**Lecturer:** These data were made for this exercise and rounded. A model magnetic garnet crystal is pumped at 9 GHz by a field $b\cos\omega_pt$ parallel to its saturated magnetisation $M_s$; $b$ is the peak amplitude. $B$ is the static internal field $\mu_0H$.

| $B$ (mT) | threshold $b_c$ (mT) |
|---|---|
| 60 | 0.0368 |
| 120 | 0.0674 |

Find $\mu_0M_s$ and the full spin-wave linewidth $\Delta=\mu_0\Delta H$. The model is bulk and isotropic, has one $\Delta$ for every wave vector, and an assumed $g=$ 2, so $\gamma=g\mu_B/\hbar$.

**Student:** A parallel field exerts no torque on $M_s$. Why would anything grow?

**Lecturer:** It does act on a spin wave already present. Take a standing wave, made of $\mathbf k$ and $-\mathbf k$, with $\mathbf k$ in the $xz$ plane at angle $\theta$ to $\mathbf M\parallel z$. Let $a$ be $B$ plus the exchange field, which is nonnegative and grows from zero with $k$, and let $S=\mu_0M_s\sin^2\theta$. With amplitude decay rate $\eta=\gamma\Delta/2$,

$$\dot m_x=-\gamma(a+b\cos\omega_pt)m_y-\eta m_x,$$
$$\dot m_y=\gamma(a+S+b\cos\omega_pt)m_x-\eta m_y.$$

Unpumped, $\omega_k=\gamma w$ with $w=\sqrt{a(a+S)}$. For $c=\sqrt{a+S}\,m_x+i\sqrt a\,m_y$,

$$\dot c=(i\omega_k-\eta)c+\frac{i\gamma b\cos\omega_pt}{2w}\left[(2a+S)c-Sc^*\right].$$

Set $\omega_k=\omega_p/2$ and $c=Ce^{i\omega_pt/2}$. For $\eta,\gamma b\ll\omega_p$, average over the fast oscillations:

$$\dot C=-\eta C-iGC^*,\qquad G=\frac{\gamma^2bS}{2\omega_p}.$$

The growth rates are $-\eta\pm G$. Growth starts at $G=\eta$, so with $P=\omega_p/\gamma$

$$b_c=\min_{\omega_k=\omega_p/2}\frac{P\Delta}{S}.$$

**Student:** You don't know $\theta$, so that's one unknown too many.

**Lecturer:** Resonance removes it. From $a(a+S)=P^2/4$,

$$S=\frac{P^2}{4a}-a,$$

which falls as $a$ rises. Since $a\ge B$ and $S\le\mu_0M_s$, the largest $S$ is

$$S_{\max}=\min\left[\mu_0M_s,\;S_B\right],\qquad S_B=\frac{P^2}{4B}-B.$$

The second case is the limit $k\to0$.

**Student:** And which case is which row?

**Lecturer:** Two capped rows would have equal thresholds. Two uncapped rows would have the ratio $b_2/b_1=S_{B_1}/S_{B_2}=$ 3.89. The data give 1.83. As $S_B$ falls with $B$, row 1 is capped and row 2 is not:

$$\Delta=\frac{b_2S_{B_2}}{P},\qquad \mu_0M_s=\frac{b_2}{b_1}S_{B_2}.$$

With $P=$ 322 mT and $S_{B_2}=$ 95.4 mT, $\Delta=$ 0.0200 mT and $\mu_0M_s=$ 174.6 mT.

Row 1 is capped and row 2 is not: the plot shows this in the threshold $b_c=P\Delta/S_{\max}$ against $B$, with the pump held at 9 GHz and $\Delta$ and $\mu_0M_s$ at the values just found. The threshold is flat while $\mu_0M_s$ caps $S$, and rises once $S_B$ falls below $\mu_0M_s$, at $B=$ 95.6 mT. The two readings, which fixed the two unknowns, lie on either side of that field.

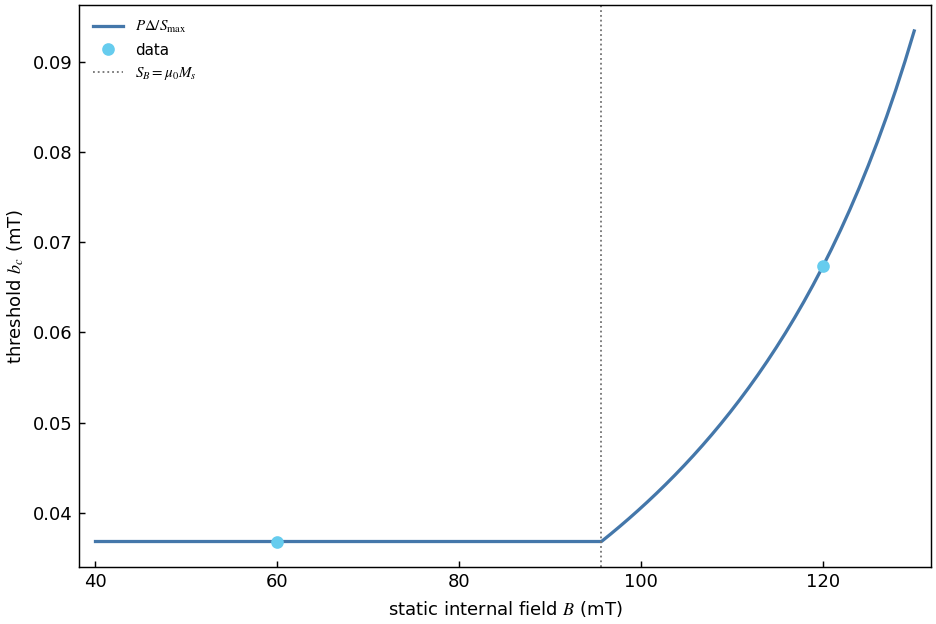

**Student:** I don't trust the microwave calibration.

**Lecturer:** A common scale error cancels in $b_2/b_1$, but enters $\Delta$ in full. The field error is magnified:

$$\frac{\delta S_{B_2}}{S_{B_2}}=-K\frac{\delta B_2}{B_2},\qquad K=\frac{P^2/4+B_2^2}{P^2/4-B_2^2}=3.52.$$

Take independent standard errors: $\sigma_r=$ 1 % for each threshold reading, $\sigma_c=$ 5 % for the common scale, and $\sigma_B=$ 0.5 mT for $B_2$. With $P$ held fixed, to first order,

$$\left(\frac{\sigma_{M_s}}{M_s}\right)^2=2\sigma_r^2+\left(\frac{K\sigma_B}{B_2}\right)^2,$$
$$\left(\frac{\sigma_\Delta}{\Delta}\right)^2=\sigma_c^2+\sigma_r^2+\left(\frac{K\sigma_B}{B_2}\right)^2.$$

**Student:** So the magnetisation comes out better than the linewidth?

**Lecturer:** In relative terms, yes: 2.0 % against 5.3 %. The answers are

$$\mu_0M_s=(174.6\pm3.6)\ \text{mT},$$
$$\Delta=(0.0200\pm0.0011)\ \text{mT}.$$